\section*{Mode split at which readout noise equals Brownian noise}

A silicon gyroscope has a driven motion at angular frequency $\omega$ and a sense mode at $\omega_s=\omega+D$. Piezoresistive nanogauges read the sense displacement. The split $D$ is to be found at which the readout and the thermal force on the sense mode contribute equally to the rate noise.

\subsection*{Premises and conventions}

\begin{enumerate}
\item One proof mass $m$ moves along two perpendicular axes. The drive displacement is held at $q(t)=A\cos\omega t$, with $A$ and $\omega$ constant and free of noise. The rotation rate $\Omega$ about the third axis is constant, and terms beyond first order in $\Omega$ are dropped.
\item The sense displacement $x$ obeys a linear equation with stiffness $k=m\omega_s^2$ and viscous damping coefficient $c$. Tuning changes $k$ and leaves $m$ and $c$ fixed. The quality factor is defined at the drive frequency, $Q=m\omega/c$. Apart from the Coriolis force, the drive exerts no force on the sense axis.
\item The sense mode is in classical thermal equilibrium at temperature $T$. Its thermal force is white.
\item The readout adds a displacement-equivalent noise of density $S_x$, continuous at $\omega$, independent of $D$ and of the thermal force. The readout exerts no force on the mass.
\item All densities $S$ are one-sided and are taken per hertz, so that a variance is $\int_0^\infty S\,df$. Rate noise means its density in the limit of zero rate frequency.
\end{enumerate}

\subsection*{(a) Response to rotation}

In the rotating frame the Coriolis force on the sense axis is $-2m\Omega\dot q$. With $\dot q=-A\omega\sin\omega t$ the equation of motion is
\begin{equation}
m\ddot x+c\dot x+kx=2m\omega A\Omega\,\sin\omega t .
\label{motion}
\end{equation}
For a force proportional to $e^{i\omega t}$, each time derivative gives a factor $i\omega$. The ratio of displacement to force is therefore
\begin{equation}
\chi(\omega)=\frac{1}{k-m\omega^2+ic\omega}.
\end{equation}
Inserting $k=m\omega_s^2$ and $c\omega=m\omega^2/Q$ gives
\begin{equation}
\frac{1}{|\chi(\omega)|^2}=m^2\left[(\omega_s^2-\omega^2)^2+\left(\frac{\omega^2}{Q}\right)^2\right].
\label{chi}
\end{equation}
The steady sense motion has the amplitude $G\Omega$, where
\begin{equation}
G=2m\omega A\,|\chi(\omega)| .
\label{gain}
\end{equation}

\subsection*{(b) Density of the thermal force}

Let the white thermal force have density $S_F$. It produces the displacement variance
\begin{equation}
\langle x^2\rangle=\frac{S_F}{2\pi}\int_0^\infty\frac{d\nu}{(k-m\nu^2)^2+c^2\nu^2}.
\label{variance}
\end{equation}
With $u=\nu/\omega_s$ and $b=c/(m\omega_s)$, the integral equals $J/(m^2\omega_s^3)$, where
\begin{equation}
J=\int_0^\infty\frac{du}{(1-u^2)^2+b^2u^2}.
\end{equation}
The substitution $u\to1/u$ turns the numerator into $u^2$ and leaves the denominator unchanged. Half the sum of the two forms, divided above and below by $u^2$, is
\begin{equation}
J=\frac12\int_0^\infty\frac{(1+u^{-2})\,du}{(u-u^{-1})^2+b^2}
=\frac12\int_{-\infty}^{\infty}\frac{dv}{v^2+b^2}=\frac{\pi}{2b}.
\end{equation}
Here $v=u-u^{-1}$ rises from $-\infty$ to $\infty$, and $dv=(1+u^{-2})\,du$. Inserting $J$ and $b$ into Eq.~(\ref{variance}) gives
\begin{equation}
\langle x^2\rangle=\frac{S_F}{2\pi}\,\frac{\pi}{2cm\omega_s^2}=\frac{S_F}{4ck}.
\end{equation}
Equipartition requires $\frac12k\langle x^2\rangle=\frac12k_{\mathrm B}T$. Hence
\begin{equation}
S_F=4k_{\mathrm B}Tc=\frac{4k_{\mathrm B}Tm\omega}{Q}.
\label{force}
\end{equation}

\subsection*{(c) From displacement noise to rate noise}

The sense signal has the form $G\Omega\cos(\omega t+\phi)$. It is multiplied by $2\cos(\omega t+\phi)$ and passed through a low-pass filter of unit gain at zero frequency. Since $2\cos^2\theta=1+\cos2\theta$, the output is $G\Omega$.

Let $n(t)$ be a stationary displacement noise with autocorrelation $R_n(\tau)$. After multiplication, its autocorrelation averaged over one carrier period is
\begin{equation}
4R_n(\tau)\,\overline{\cos(\omega t+\phi)\cos(\omega t+\omega\tau+\phi)}
=2R_n(\tau)\cos\omega\tau .
\label{demod}
\end{equation}
The factor $2\cos\omega\tau=e^{i\omega\tau}+e^{-i\omega\tau}$ shifts the two-sided spectrum by $+\omega$ and by $-\omega$, and the two shifted copies add. At zero frequency their sum is twice the two-sided density at $\omega$. Changing to one-sided densities multiplies both sides by two, so the demodulated noise has density $2S_n(\omega)$. Division by $G^2$ converts it to rate noise:
\begin{equation}
S_\Omega=\frac{2S_n(\omega)}{G^2}.
\label{convert}
\end{equation}

\subsection*{(d) The two contributions}

For the thermal force, $S_n(\omega)=|\chi(\omega)|^2S_F$. With Eqs.~(\ref{gain}) and (\ref{force}), the response cancels:
\begin{equation}
S_{\Omega,\mathrm{B}}=\frac{2S_F}{4m^2\omega^2A^2}
=\frac{2k_{\mathrm B}T}{mQ\omega A^2}.
\label{brown}
\end{equation}
This Brownian contribution does not depend on $D$, because the mode amplifies the Coriolis force and the thermal force at $\omega$ alike.

For the readout, $S_n(\omega)=S_x$. Equations~(\ref{chi}), (\ref{gain}) and (\ref{convert}) give
\begin{equation}
S_{\Omega,\mathrm{R}}=\frac{S_x}{2\omega^2A^2}
\left[(\omega_s^2-\omega^2)^2+\left(\frac{\omega^2}{Q}\right)^2\right].
\label{read}
\end{equation}
This contribution falls as the modes approach each other, because the displacement per unit rate grows.

\subsection*{(e) Condition for equality}

Equating (\ref{brown}) and (\ref{read}) and multiplying by $A^2/(2S_x)$ gives
\begin{equation}
\frac{(\omega_s^2-\omega^2)^2}{4\omega^2}+\left(\frac{\omega}{2Q}\right)^2
=\Lambda^2,\qquad
\Lambda^2=\frac{k_{\mathrm B}T}{mQ\omega S_x}.
\label{full}
\end{equation}
The difference of squares factors as
\begin{equation}
\omega_s^2-\omega^2=D(2\omega+D)=2\omega D\left(1+\frac{D}{2\omega}\right).
\label{factor}
\end{equation}
For $|D|\ll2\omega$ the last bracket is replaced by one. The condition becomes
\begin{equation}
D^2+\left(\frac{\omega}{2Q}\right)^2=\frac{k_{\mathrm B}T}{mQ\omega S_x}.
\label{result}
\end{equation}
This is the required result. Its positive root is
\begin{equation}
D_0=\sqrt{\Lambda^2-\gamma^2},\qquad \gamma=\frac{\omega}{2Q}.
\label{root}
\end{equation}

A nonzero real split requires $\Lambda>\gamma$, which is equivalent to
\begin{equation}
S_x<\frac{4k_{\mathrm B}TQ}{m\omega^3}.
\end{equation}
By Eqs.~(\ref{chi}) and (\ref{force}), the right-hand side is the thermal displacement density at $\omega$ for matched modes. If $S_x$ exceeds it, readout noise is the larger contribution at every split.

The condition (\ref{full}) can also be solved without the replacement. It reads $|\omega_s^2-\omega^2|=2\omega D_0$, so that
\begin{equation}
D_\pm=\sqrt{\omega^2\pm2\omega D_0}-\omega .
\label{exact}
\end{equation}
The upper sign places the sense mode above the drive frequency. The lower sign places it below and requires $2D_0<\omega$. For the upper sign, Eq.~(\ref{factor}) gives $D_0=D_+(1+D_+/2\omega)$, so $D_0$ exceeds $D_+$ by the fraction $D_+/(2\omega)$.

\subsection*{(f) Gain from closer matching}

The two noises are independent, so their densities add. Let $\rho$ be the ratio of readout to Brownian rate density. From (\ref{brown}), (\ref{read}) and (\ref{full}),
\begin{equation}
S_\Omega=S_{\Omega,\mathrm{B}}(1+\rho),\qquad
\rho=\frac{1}{\Lambda^2}\left[\frac{(\omega_s^2-\omega^2)^2}{4\omega^2}+\gamma^2\right].
\label{total}
\end{equation}
At the equality split $\rho=1$. At matched modes $\rho=\gamma^2/\Lambda^2$, its smallest value. Moving from the equality split to matched modes therefore divides the root rate density by
\begin{equation}
\eta=\sqrt{\frac{2}{1+\gamma^2/\Lambda^2}}<\sqrt2 .
\label{gainlimit}
\end{equation}
All matching closer than the equality split thus improves the root rate density by less than a factor $\sqrt2$. In the opposite direction, for $\gamma\ll|D|\ll2\omega$ and $|D|\gg\Lambda$, Eq.~(\ref{total}) gives a root rate density proportional to $|D|$.

\subsection*{(g) Displacement noise of the nanogauges}

Two gauges in series carry the bridge voltage $V$. The sense motion stretches one and compresses the other, so their resistances are $R(1+gx)$ and $R(1-gx)$. Let $\ell$ be the gauge length, $r$ the change of gauge length per unit mass displacement, and $K$ the fractional resistance change per unit strain. The strain is then $rx/\ell$, and $g=Kr/\ell$.

The voltage across the first gauge is
\begin{equation}
V\,\frac{R(1+gx)}{R(1+gx)+R(1-gx)}=\frac V2(1+gx),
\end{equation}
which changes by $Vg/2$ per unit displacement. Seen from the midpoint, the gauges are in parallel and have resistance $R/2$ at $x=0$. Let Johnson noise at the same temperature $T$ be the readout noise. Nyquist's theorem in its classical form gives the voltage density $4k_{\mathrm B}T(R/2)=2k_{\mathrm B}TR$. Division by $(Vg/2)^2$ yields
\begin{equation}
S_x=\frac{8k_{\mathrm B}TR}{V^2g^2}.
\label{gauge}
\end{equation}
With the bridge power $P=V^2/(2R)$, insertion in (\ref{full}) gives
\begin{equation}
\Lambda^2=\frac{V^2g^2}{8mQ\omega R}=\frac{Pg^2}{4mQ\omega}.
\label{power}
\end{equation}
The temperature cancels because both noise densities are proportional to $T$. At fixed $g$, $m$, $Q$ and $\omega$, a fourfold bridge power doubles $\Lambda$.

\subsection*{(h) Numerical illustration}

The temperature is 300 K. The model gyroscope has an assumed proof mass of 0.02 mg, an assumed drive frequency of 20 kHz, an assumed quality factor of 10000 and an assumed drive amplitude of 5 $\mu$m. For its gauges the assumed values are $V=$ 1 V, $R=$ 2000 $\Omega$, $K=$ 50, $r=$ 0.1 and $\ell=$ 5 $\mu$m. The results below belong to this model.

Equation~(\ref{gauge}) gives a root displacement density $\sqrt{S_x}$ of 8.14 fm$/\sqrt{\mathrm{Hz}}$. Divided by $2\pi$, the two frequencies in Eq.~(\ref{root}) are
\begin{itemize}
\item $\Lambda/2\pi=$ 251.0 Hz,
\item $\gamma/2\pi=$ 1 Hz.
\end{itemize}
Since $\Lambda>\gamma$, an equality split exists. The near-match formula gives
\begin{itemize}
\item $D_0/2\pi=$ 251.0 Hz.
\end{itemize}
Equation~(\ref{exact}) places the sense mode 249.4 Hz above the drive frequency or 252.6 Hz below it. On the upper side $D_0$ is too large by 0.62 \%.

The Brownian root rate density from (\ref{brown}) is 0.208 mdeg\,s$^{-1}/\sqrt{\mathrm{Hz}}$. Equation~(\ref{total}) gives the following totals for a sense mode at or above the drive frequency.

\begin{center}
\begin{tabular}{cccc}
Split & $D/2\pi$ (Hz) & $\rho$ & $\sqrt{S_\Omega}$ (mdeg\,s$^{-1}/\sqrt{\mathrm{Hz}}$)\\
\hline
$2D_+$ & 499 & 4.05 & 0.468\\
$D_+$ & 249 & 1 & 0.294\\
$D_+/2$ & 125 & 0.248 & 0.232\\
$0$ & 0 & 1.59 × 10⁻⁵ & 0.208
\end{tabular}
\end{center}

Halving the split from $2D_+$ to $D_+$ divides the root rate density by 1.59. Removing the whole remaining split divides it by 1.41, in agreement with the bound $\sqrt2$ in Eq.~(\ref{gainlimit}).

The split $D$, with the sense mode above the drive frequency, is varied in the plot of the root rate density and its two contributions, while $Q=$ 10000, $A=$ 5 $\mu$m, $V=$ 1 V and the other model values stay fixed. The readout contribution crosses the constant Brownian level at $D_+$, 249 Hz above the drive frequency. Well below this split the total flattens onto the Brownian level, and well above it the total follows the rising readout contribution.

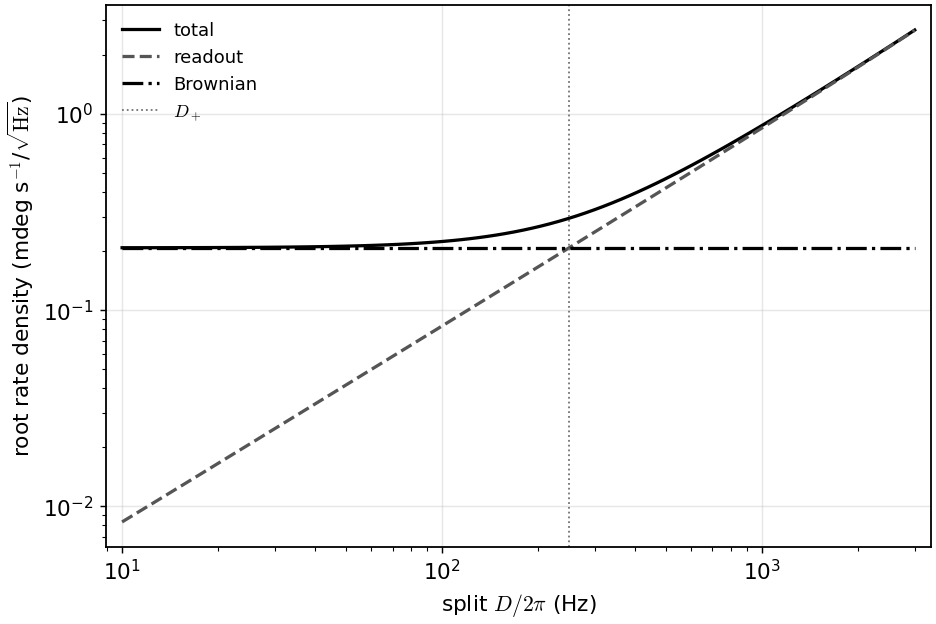

